\section*{An effusive ceiling on the etch rate of hafnium dioxide}

\textbf{Lecturer:} We want an upper bound on how fast a solid can recede when its metal leaves as a gaseous product. Four conventions hold throughout. Gases are ideal. The surface is flat and at temperature $T$. Molar masses $W$ are in kg/mol when pressures are in Pa. A flux $J$ is in moles of molecules per area and time.

\subsection*{Problem 1: the one-way flux}

\emph{A gas of molar mass $W$ is in equilibrium at pressure $p$ and temperature $T$. How many moles strike unit area of a wall per unit time?}

\medskip
\textbf{Solution.}

\textbf{Student:} Can I multiply the density by the mean speed?

\textbf{Lecturer:} Try it with the velocity component along the wall normal, and see whether your guess survives. For molecules of mass $m$ and number density $n$, the Maxwell distribution of that component gives
\begin{equation}
\Gamma = n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_B T}}\;e^{-mv^2/2k_BT}\,dv
= n\sqrt{\frac{k_BT}{2\pi m}} .
\end{equation}

\textbf{Student:} The mean speed is $\bar v=\sqrt{8k_BT/\pi m}$, so this is $n\bar v/4$. My guess was four times too large.

\textbf{Lecturer:} Half of that factor comes from the molecules moving away from the wall. The other half comes from averaging the cosine of the angle to the normal over the half-space of approaching molecules. Now insert $n=p/k_BT$ and divide by Avogadro's number $N_A$, with $W=N_Am$ and $R=N_Ak_B$:
\begin{equation}
J_{\rm in}=\frac{p}{N_A\sqrt{2\pi m k_BT}}=\frac{p}{\sqrt{2\pi WRT}} .
\label{eq:hk}
\end{equation}

\subsection*{Problem 2: from arrivals to departures}

\emph{A surface emits product molecules. Let $p$ be the pressure at which product gas at temperature $T$ would balance this surface in its actual state. Show that the net flux leaving the surface cannot exceed the flux of equation (\ref{eq:hk}).}

\medskip
\textbf{Solution.}

\textbf{Student:} Equation (\ref{eq:hk}) counts arrivals. Why should it say anything about departures into vacuum, where nothing arrives?

\textbf{Lecturer:} Because emission is a property of the surface state, and we can find its value by imagining the balancing gas. Of the molecules arriving from that gas, let a fraction $\alpha$ be taken up by the surface, while the rest bounce off. Balance between uptake and emission requires
\begin{equation}
J_{\rm em}=\alpha\,\frac{p}{\sqrt{2\pi WRT}},\qquad 0\le\alpha\le1 .
\label{eq:em}
\end{equation}
Now remove the gas and keep the surface state. The bounced molecules disappear and the emission stays.

\textbf{Student:} And if removing the gas changes the adsorbed layer?

\textbf{Lecturer:} Then the new layer has a new balancing pressure, and that is the $p$ to insert. The definition refers to the actual state for this reason. We shall have to work out which $p$ a reacting surface can sustain.

\textbf{Student:} Suppose some emitted molecules collide with other gas and come back.

\textbf{Lecturer:} A returning molecule is either taken up or bounced. Uptake subtracts from the net flux, and bouncing leaves it unchanged. Hence
\begin{equation}
J\le J_{\rm em}\le\frac{p}{\sqrt{2\pi WRT}} .
\label{eq:Jmax}
\end{equation}
The first relation is an equality when no product is taken up again, the second when $\alpha=1$.

\subsection*{Problem 3: from flux to recession}

\emph{Each product molecule carries $q$ metal atoms, and the solid occupies a volume $V_m$ per mole of metal atoms. The solid keeps its composition while it recedes, and this product is the sole carrier of metal. Bound the recession rate $v$.}

\medskip
\textbf{Solution.}

\textbf{Student:} In a time $dt$ an area $A$ loses $JA\,dt$ moles of molecules. That is $qJA\,dt$ moles of metal and a volume $qV_mJA\,dt$. Setting this equal to $Av\,dt$ gives $v=qV_mJ$.

\textbf{Lecturer:} Combine it with the bound (\ref{eq:Jmax}):
\begin{equation}
v\le v_{\max}=\frac{q\,V_m\,p}{\sqrt{2\pi WRT}} .
\label{eq:ceiling}
\end{equation}

\textbf{Student:} The solid is an oxide. Where did the oxygen go?

\textbf{Lecturer:} Into $V_m$. For HfO$_2$ there is one Hf per formula unit, so $V_m$ is the volume of one mole of HfO$_2$, oxygen included. The premise of constant composition says that the oxygen leaves in step with the metal.

\textbf{Student:} If the product were a dimer at the same pressure, would the ceiling double?

\textbf{Lecturer:} The factor $q$ doubles, but so does $W$, and the heavier molecule is slower. The ceiling grows by $2/\sqrt2=\sqrt2$.

\subsection*{Problem 4: the pressure that the reaction can sustain}

\emph{Hydrogen chloride etches the oxide by}
\begin{equation}
{\rm HfO_2(s)+4\,HCl(g)\rightarrow HfCl_4(g)+2\,H_2O(g)} ,
\end{equation}
\emph{with equilibrium constant $K$ referred to a standard pressure $p^\circ$. HCl strikes the surface with the flux of a gas at $T$ and pressure $a_0$. The feed contains neither product. Find a ceiling that contains no unknown product pressure.}

\medskip
\textbf{Solution.}

\textbf{Student:} I see a difficulty. At equilibrium the HfCl$_4$ pressure varies as the inverse square of the water pressure. If I pump all the water away, does the ceiling become infinite?

\textbf{Lecturer:} Water has to leave the surface too, and its departure obeys the same bound. Describe the adsorbed layer by three balancing pressures: $a$ for HCl, $p$ for HfCl$_4$ and $w$ for H$_2$O. We take as a premise that the layer has a definite chemical potential for each species, so that these pressures exist. The solid is pure bulk HfO$_2$ with unit activity. Net conversion in the etching direction cannot raise the Gibbs energy, so the reaction quotient cannot exceed $K$:
\begin{equation}
\frac{p\,w^2\,p^\circ}{a^4}\le K .
\label{eq:Q}
\end{equation}

\textbf{Student:} But I know $a_0$, not $a$.

\textbf{Lecturer:} Let the surface take up a fraction $\beta$ of the arriving HCl. By the argument of Problem 2 it emits HCl as if from a gas at pressure $a$. Each mole of HfCl$_4$ consumes four moles of HCl, so
\begin{equation}
4J=\beta\,\frac{a_0-a}{\sqrt{2\pi W_{\rm H}RT}} ,
\label{eq:hcl}
\end{equation}
where $W_{\rm H}$ is the molar mass of HCl. While etching proceeds, $J>0$ and therefore $a<a_0$. We may replace $a$ by $a_0$ in (\ref{eq:Q}) and keep an upper bound.

\textbf{Student:} Then I write one bound for each product. With $W_{\rm w}$ for water, and two waters per HfCl$_4$,
\begin{equation}
J\le\frac{p}{\sqrt{2\pi WRT}},\qquad
2J\le\frac{w}{\sqrt{2\pi W_{\rm w}RT}} .
\label{eq:two}
\end{equation}

\textbf{Lecturer:} Multiply the first by the square of the second. The unknown pressures then appear in the combination $pw^2$, which (\ref{eq:Q}) limits:
\begin{equation}
4J^3\le\frac{p\,w^2}{(2\pi RT)^{3/2}\,W^{1/2}\,W_{\rm w}}
\le\frac{K a_0^4}{p^\circ(2\pi RT)^{3/2}\,W^{1/2}\,W_{\rm w}} .
\end{equation}
Take the cube root and write the result in the form of (\ref{eq:Jmax}):
\begin{equation}
J\le J^\ast=\frac{p^\ast}{\sqrt{2\pi WRT}},\qquad
p^\ast=\left(\frac{K\,a_0^4\,W}{4\,p^\circ\,W_{\rm w}}\right)^{1/3} .
\label{eq:pstar}
\end{equation}

\textbf{Student:} So $p^\ast$ is the pressure to put into (\ref{eq:ceiling}). What if the surface has a larger $p$?

\textbf{Lecturer:} Its flux $J$ still cannot exceed $J^\ast$. By (\ref{eq:Q}) a larger $p$ forces a smaller $w$ at the ceiling, and then the water bound in (\ref{eq:two}) limits $J$. The two bounds cross at $p=p^\ast$ and
\begin{equation}
w^\ast=2p^\ast\sqrt{\frac{W_{\rm w}}{W}},\qquad
p^\ast w^{\ast2}=\frac{K a_0^4}{p^\circ} .
\label{eq:wstar}
\end{equation}

\textbf{Student:} The stoichiometry has four HCl. Does doubling the HCl pressure raise the ceiling sixteenfold?

\textbf{Lecturer:} Equation (\ref{eq:pstar}) says $p^\ast\propto a_0^{4/3}$, so the factor is $2^{4/3}$, or 2.52. Extra conversion also makes extra water, which holds the reaction back.

\subsection*{Problem 5: water in the feed}

\emph{Water vapour now strikes the surface as from a gas at $T$ and pressure $w_0$. How does the ceiling change?}

\medskip
\textbf{Solution.}

\textbf{Student:} The surface must still lose two waters for each HfCl$_4$. Its water emission has to exceed its water uptake, so $w>w_0$.

\textbf{Lecturer:} Put that into (\ref{eq:Q}), together with $a<a_0$:
\begin{equation}
p< p_{\rm wet}=\frac{K a_0^4}{p^\circ w_0^2} .
\label{eq:wet}
\end{equation}

\textbf{Student:} Does this replace the ceiling from Problem 4?

\textbf{Lecturer:} Both hold. The bounds (\ref{eq:two}) remain true, because returning water can only reduce the net water flux. The smaller of $p^\ast$ and $p_{\rm wet}$ therefore sets the ceiling. From (\ref{eq:wstar}),
\begin{equation}
\frac{p_{\rm wet}}{p^\ast}=\left(\frac{w^\ast}{w_0}\right)^2 ,
\end{equation}
so the wet ceiling takes over when $w_0>w^\ast$. In that regime the power of $a_0$ is four, because the feed now fixes the least water pressure.

\subsection*{Problem 6: hafnium dioxide leaving as HfCl$_4$ at 500 K}

\emph{HCl at 1000 Pa etches a film of thickness 5 nm. Hafnium leaves as HfCl$_4$ and oxygen as H$_2$O. The molecular masses are 320.29 amu for HfCl$_4$, 18.015 amu for H$_2$O and 36.46 amu for HCl, and $p^\circ$ is 100 kPa. The model assumes a molar volume $V_m$ of 22 cm$^3$/mol and a standard reaction Gibbs energy $\Delta G^\circ$ of 170 kJ per mole of HfO$_2$ at this temperature. Find (a) the ceiling for a dry feed and the least time to clear the film, (b) the ceiling when the feed carries water at 0.01 Pa, and (c) the effect of an error in $\Delta G^\circ$.}

\medskip
\textbf{Solution.}

\textbf{Student:} For (a) I start with $K=\exp(-\Delta G^\circ/RT)$, which is 1.74 × 10⁻¹⁸. With so small a constant, is there any etching to speak of?

\textbf{Lecturer:} Let the ceiling answer. Equation (\ref{eq:pstar}) takes the cube root of $K$ and multiplies it by powers of the HCl pressure. It gives $p^\ast$ as 4.26 × 10⁻⁴ Pa, and (\ref{eq:wstar}) gives $w^\ast$ as 2.02 × 10⁻⁴ Pa.

\textbf{Student:} With $q=1$ the molar flux $J^\ast$ is 4.66 × 10⁻⁶ mol m$^{-2}$ s$^{-1}$. Multiplying by $V_m$,
\begin{equation}
v_{\max}=\frac{V_m\,p^\ast}{\sqrt{2\pi WRT}} ,
\end{equation}
which is 0.102 nm/s. The film needs at least $d/v_{\max}$, or 48.8 s.

\textbf{Lecturer:} That is a property of the model, since $V_m$ and $\Delta G^\circ$ were assumed.

\textbf{Student:} You replaced $a$ by $a_0$. How much room does that leave between the ceiling and the best possible surface?

\textbf{Lecturer:} Take the best case: every uptake fraction is one, no product returns, and the surface reaction is at equilibrium. Then $J=J^\ast(a/a_0)^{4/3}$. Equation (\ref{eq:hcl}) with $\beta=1$ and $J\le J^\ast$ gives
\begin{equation}
1-\frac{a}{a_0}\le\delta=\frac{4J^\ast\sqrt{2\pi W_{\rm H}RT}}{a_0} .
\end{equation}
Since $(1-\delta)^{4/3}\ge1-\tfrac43\delta$ for $0\le\delta\le1$, the best case lies below the ceiling by a relative amount of at most $\tfrac43\delta$, which is 7.7 × 10⁻⁷. In this model HCl supply hardly lowers the best rate.

\textbf{Student:} For (b), the feed water at 0.01 Pa exceeds $w^\ast$, so the wet ceiling governs. Equation (\ref{eq:wet}) gives $p_{\rm wet}$ as 1.74 × 10⁻⁷ Pa, and the recession rate cannot exceed 4.19 × 10⁻⁵ nm/s.

\textbf{Lecturer:} Compare the two feeds.

\textbf{Student:} The dry ceiling is higher by a factor of 2450. Yet the water pressure is a tiny part of the HCl pressure. Why does it matter so much?

\textbf{Lecturer:} The relevant comparison is with $w^\ast$, the balancing water pressure at which the two bounds (\ref{eq:two}) cross for a dry feed. The ratio $w_0/w^\ast$ is 49.5, and the ceiling falls by its square.

How much water can the feed carry before the ceiling drops? The plot shows the ceiling on the recession rate against $w_0$, with the temperature held at 500 K and the HCl pressure at 1000 Pa. It stays flat up to $w^\ast$ and beyond that falls as $1/w_0^2$.

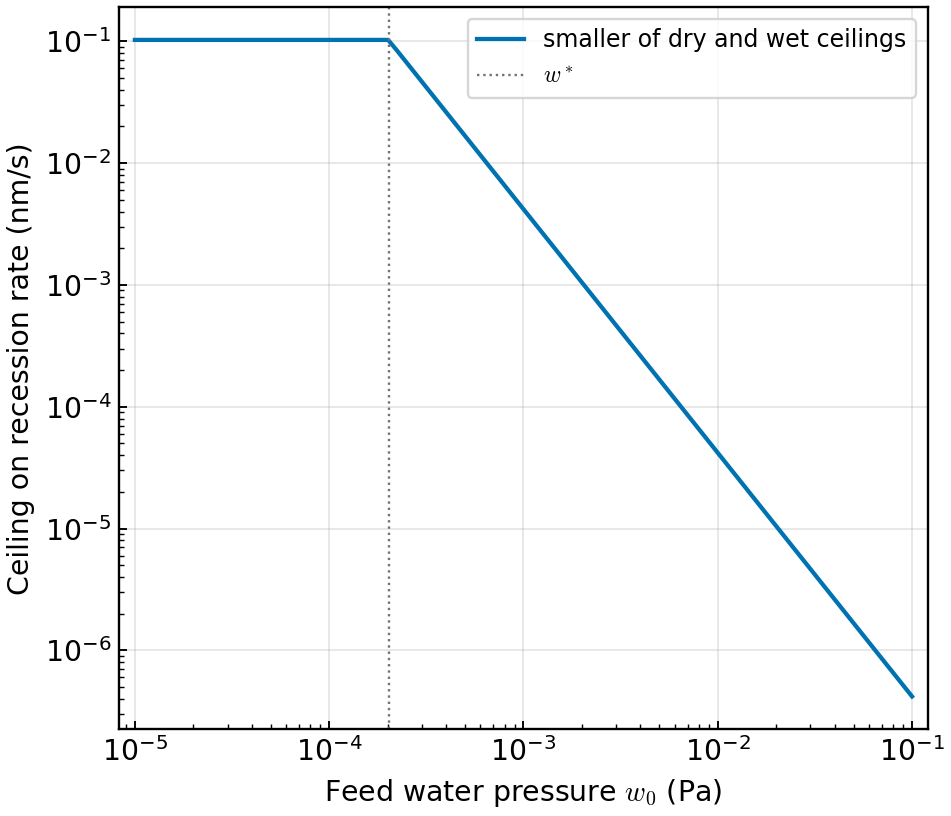

\textbf{Student:} For (c), an error in $\Delta G^\circ$ enters $K$ exponentially. Does it enter the rate in the same way?

\textbf{Lecturer:} For the dry feed, the cube root in (\ref{eq:pstar}) divides the exponent by three:
\begin{equation}
\frac{v_{\max}(\Delta G^\circ+\epsilon)}{v_{\max}(\Delta G^\circ)}=e^{-\epsilon/3RT} .
\end{equation}
An increase $\epsilon$ of 10 kJ/mol multiplies the dry ceiling by 0.449. For the wet feed $p_{\rm wet}$ is proportional to $K$ itself. As long as $w_0>w^\ast$, the same increase multiplies that ceiling by 0.0902.

\textbf{Student:} So the formula for the ceiling is short, and the work lies in finding the pressure that belongs in it:
\begin{equation}
v\le\frac{q\,V_m\,p}{\sqrt{2\pi WRT}},\qquad
p=\min\left(p^\ast,\,p_{\rm wet}\right)\ \text{for HfO}_2\text{ in HCl} .
\end{equation}

\textbf{Lecturer:} With $q=1$ for HfCl$_4$, and with $p=p^\ast$ when the feed is dry.